# Prediction: a less relaxed silicon layer melts cooler, but its melting corner falls almost straight down

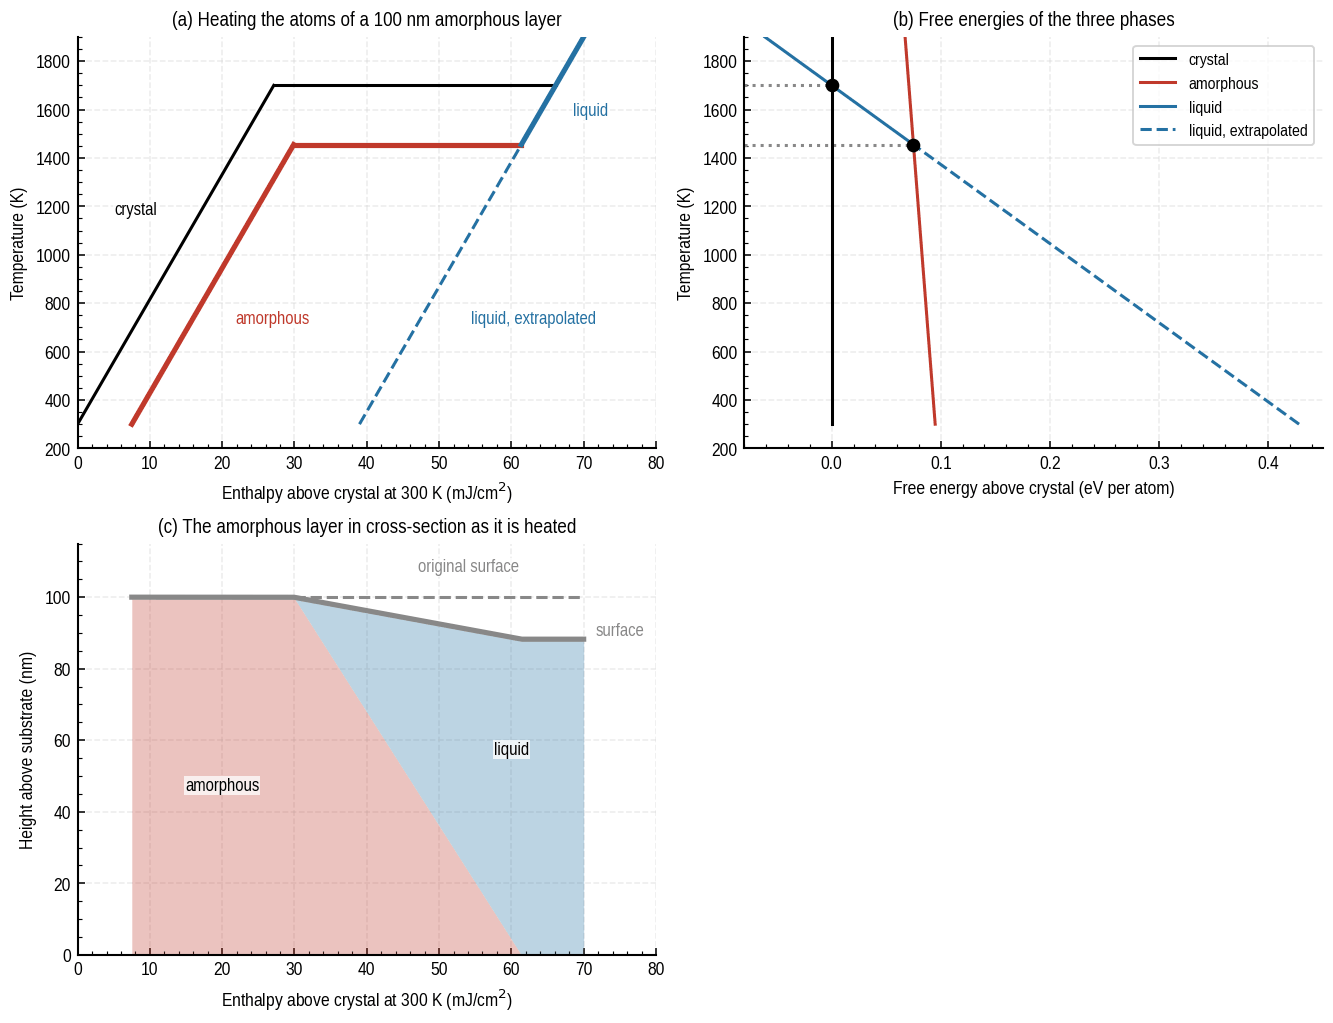

A 100 nm layer of amorphous silicon is heated too fast to crystallize. Its path is the thick line in panel (a), calculated from rough silicon values with equal heat capacities for all phases. The horizontal axis counts only heat kept by the layer, not reflected light or heat lost to the substrate.

Now change one thing. Let the layer start less relaxed, with an excess enthalpy over the crystal of 0.14 eV per atom instead of 0.10 eV. Its excess entropy and density stay as they are.

## Where the layer melts

In panel (b), the red line moves 0.04 eV to the right without tilting, and its crossing with the liquid slides down the dashed blue line. To find how far, read the horizontal distance between red and dashed blue at 300 K, about 0.33 eV, and divide it by the temperature climb from there to the lower dot. The distance closes at about $2.9\times10^{-4}$ eV/K, which is the entropy of melting per atom. An extra 0.04 eV therefore lowers the crossing by about 140 K.

**Prediction 1:** the red plateau in panel (a) drops by about 140 K.

## What the layer's path becomes

With $4.68\times10^{17}$ atoms per cm², the extra enthalpy puts the layer's starting point 3.0 mJ/cm² further right. But the layer now has 140 K less to climb, and the slope of the red line makes that worth 2.7 mJ/cm². The two shifts nearly cancel.

**Prediction 2:** the left end of the plateau falls almost vertically, moving only 0.3 mJ/cm² to the right. The right end slides down the dashed line, 2.7 mJ/cm² to the left.

The near-cancellation is particular to silicon's numbers. The heat capacity used here, $3k_B$ or $2.6\times10^{-4}$ eV/K per atom, happens to lie just below the entropy of melting. With a melting entropy below $3k_B$, the corner would move left as it fell.

From 300 K to fully molten, the layer now needs 5.7 mJ/cm² less heat, almost twice the extra energy stored in it. The stored energy pays for 3.0; the other 2.7 is saved because the fresh liquid is cooler. Heat both layers on to the same liquid temperature and only the 3.0 remains.

**Prediction 3:** in panel (c), the blue wedge opens at nearly the same place but reaches the substrate sooner, so the melt boundary is steeper. The surface sinks to the same final height, since that depends only on the two densities. These come from small simulations, and the model solid is lighter than real amorphous silicon, so the depth of the step is less certain than its constancy here.

If the less relaxed layer also carries more entropy, its plateau will fall by less than 140 K.